Lecturer: A nitrogen discharge runs at 400 kHz. A sensor in front of it records the voltage amplitude V, the current amplitude I and the phase between them, and the power is inferred from these three readings. The current channel runs slightly late, so the phase is wrong. How does the power error respond if we change one condition at a time?

1. Raise the frequency to 2 MHz with the same phase error in radians.
2. Raise the frequency to 2 MHz with the same delay in nanoseconds.
3. Halve the load resistance.
4. Put a 40 nF capacitor in series, between sensor and discharge.

For each change, give me the sign and size by reasoning first. Then we calculate.

Student: What is the load?

Lecturer: A model: an assumed resistance R = 25 Ω in series with an assumed inductance L = 1.2 µH. The assumed delay of the current channel relative to the voltage channel is τ = 5 ns. R, L and τ stay fixed unless a change names them. Voltage and current are sinusoidal, V and I are peak values, and both amplitudes are read correctly.

Student: Then I object to the whole question. The reactance is X = ωL = 3.02 Ω, so |X|/R is 0.121. The load is nearly resistive, and the cosine is flat at zero phase. Why should a small phase error matter?

Lecturer: The cosine has zero slope at zero phase. Your load sits at a phase of 6.88 degrees, where the slope is not zero. Write the signals with the convention that an inductive load has positive X:

v = V cos(ωt)
i = I cos(ωt − φ), with tan φ = X/R

What is the average power?

Student: Averaging vi over a period gives P = ½VI cos φ.

Lecturer: Now let the meter use φ + d instead of φ. It reports P′ = ½VI cos(φ + d). Define the relative error as ε = P′/P − 1, so a negative ε means the meter reads low.

Student: I expand the cosine of the sum and divide by cos φ:

ε = cos d − 1 − (X/R) sin d

For small d, the first-order part is −(X/R)d. With Q = |X|/R, its magnitude is Q|d|.

Lecturer: That is the amplification law: Q multiplies the phase error. Keep the second-order part too, because a small Q makes the first-order part small:

ε ≈ −(X/R)d − d²/2

Student: And the sign of d?

Lecturer: A late current channel reports i(t − τ) = I cos(ωt − ωτ − φ). The measured phase is φ + ωτ, so d = ωτ, which is positive. Here d is 0.0126 rad, or 0.720 degrees.

Student: X and d are both positive, so the meter reads low. The full formula gives ε = −0.159 %. The part with sin d contributes −0.152 %, and the part cos d − 1 contributes −0.00790 %.

Lecturer: That is the baseline. Take change 1: 2 MHz, with d held at its baseline value. Reason first.

Student: Wait. Would the discharge keep the same R and L at the new frequency?

Lecturer: In this question it does, by premise. If you are handed a different R and X at the new frequency, put them into the same formula. The formula needs their ratio and d, and nothing else about the gas.

Student: Fine. X is proportional to ω, so Q grows by a factor of 5. The phase error is fixed. The meter still reads low, and the error grows by that factor.

Lecturer: All of it?

Student: No. The first-order part grows by that factor, but −d²/2 does not depend on X and stays put. The total grows by less.

Lecturer: Now calculate.

Student: Q becomes 0.603, and ε = −0.766 %. The ratio to the baseline is 4.80, below 5 as predicted.

Lecturer: Change 2. Same new frequency, but now the delay is fixed.

Student: It's the same load, so the same Q. Isn't it the same answer?

Lecturer: What is d at the new frequency?

Student: It is ωτ, so it has grown as well. Then the first-order part carries one factor of ω from X and another from d. It grows by (f₂/f₁)², with f₁ the old frequency and f₂ the new one. That is a factor of 25. But you will ask about the second-order part again.

Lecturer: I will. Substitute X = ωL and d = ωτ.

Student: I get

ε ≈ −ω²τ(L/R + τ/2)

Both parts carry ω², so to second order the whole error grows by 25, and the meter still reads low.

Lecturer: Check it with the full formula.

Student: d is now 0.0628 rad and ε = −3.98 %. The ratio to the baseline is 24.98. The difference from the square law comes from the terms beyond second order.

Lecturer: So "the frequency went up" is not yet a complete question. You have to say whether the phase error or the delay is held.

The new frequency f₂ runs from 400 kHz to 2 MHz in the plot of ε, with R = 25 Ω and L = 1.2 µH; one curve holds d at 0.0126 rad, the other holds τ at 5 ns. Both start at the baseline error, but the fixed-delay curve bends away downwards and ends at −3.98 %, while the fixed-phase curve is a straight line that ends at −0.766 %.

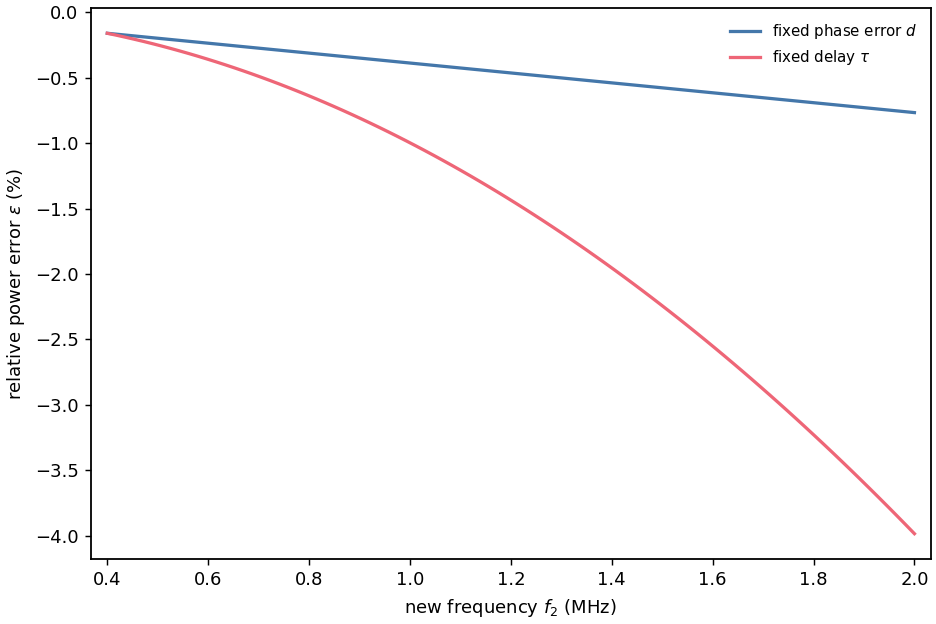

Student: Change 3, then. Back to 400 kHz, and R is halved. I want to argue that this one is harmless. At the same current, half the resistance means half the power. Half the power should mean half the error.

Lecturer: Error in watts or in percent?

Student: Watts, I suppose. Let me do it properly. The true power is ½I²R, so

P′ − P = Pε = −½I²[X sin d + R(1 − cos d)]

The first term in the bracket has no R in it. So the watts do not halve. They barely respond, because R enters through the second-order term alone.

Lecturer: And the relative error?

Student: The power halves while the first-order error in watts stays the same. So the first-order relative error doubles. That agrees with Q|d|, because Q doubles. The part −d²/2 stays as it was, so the total less than doubles. The meter still reads low.

Lecturer: Take an assumed current amplitude of 10 A and put in numbers.

Student: Before the change, the true power is 1250 W and the error is −1.99 W. After it, the power is 625 W and the error is −1.94 W. In relative terms, ε goes from −0.159 % to −0.311 %, a factor of 1.95.

Lecturer: Change 4. R is back at its first value, and a lossless 40 nF capacitor goes in series after the sensor.

Student: A capacitor cancels inductive reactance. Less reactance, less error. The meter reads low by a smaller amount.

Lecturer: Compare the two reactances before you commit yourself.

Student: The capacitor contributes −1/(ωC), which is −9.95 Ω. The inductance contributes 3.02 Ω. So the capacitor overshoots. The total is X = −6.93 Ω, which is negative and larger in magnitude than before. I withdraw the prediction. The first-order part −(X/R)d changes sign and grows, so the meter now reads high.

Lecturer: By what factor does the first-order part change?

Student: By the ratio of the new X to the old one, −2.30. The second-order part still pulls the reading down, so it takes a little off the positive error. The full formula gives ε = +0.340 %.

Lecturer: Your first idea can be rescued with a different capacitor. Which value cancels the reactance?

Student: C = 1/(ω²L), which is 132 nF. Then X = 0, Q = 0, and the phase error does nothing.

Lecturer: Nothing at first order. Read the full formula with X = 0.

Student: ε = cos d − 1. The meter still reads low, by 0.00790 %. So is there a load for which this wrong phase gives the right power?

Lecturer: Set ε = 0 and solve.

Student: X/R = −(1 − cos d)/sin d, which is −tan(d/2). The load has to be slightly capacitive, with X = −0.157 Ω. Then the true phase is −d/2 and the measured phase is +d/2. The two cosines are equal.

Lecturer: Good. Now turn the law around. Suppose the power may be wrong by at most p = 1 %. What phase accuracy do you need at 400 kHz with the original load?

Student: From Q|d| = p, I get |d| = p/Q, which is 4.75 degrees.

Lecturer: Test that limit for a positive d.

Student: The full formula gives ε = −1.34 %. That breaks the limit. The second-order part has the same sign as the first-order part here, and Q is too small for me to drop it.

Lecturer: So find a limit that works for either sign of d. By the triangle inequality,

|ε| ≤ Q|sin d| + 1 − cos d

For |d| below a quarter turn, the right-hand side grows with |d|. Equality holds when X and d have the same sign. Set the right-hand side equal to p.

Student: With φ = arctan Q, that condition reads cos(φ + |d|) = (1 − p) cos φ. So

|d| = arccos[(1 − p) cos φ] − φ

For the original load this is 3.74 degrees, tighter than p/Q.

Lecturer: Repeat it at 2 MHz, and give me both estimates.

Student: p/Q gives 0.950 degrees, and the full condition gives 0.937 degrees. They are much closer together, because Q is larger and the first-order part carries more of the error. As delays, the full limits are 26.0 ns at 400 kHz and 1.30 ns at 2 MHz.

Lecturer: And if X = 0?

Student: p/Q runs off to infinity, but the full condition gives arccos(1 − p), which is 8.11 degrees. So a purely resistive load still has a phase limit.

Lecturer: Now state your four predictions in one go.

Student: At fixed phase error, a higher frequency makes the meter read lower, with the first-order error proportional to ω. At fixed delay, that becomes ω². Halving R doubles the first-order relative error and leaves the first-order error in watts unchanged at fixed current. A series capacitor that makes X negative turns a low reading into a high one, once |X|/R exceeds tan(d/2).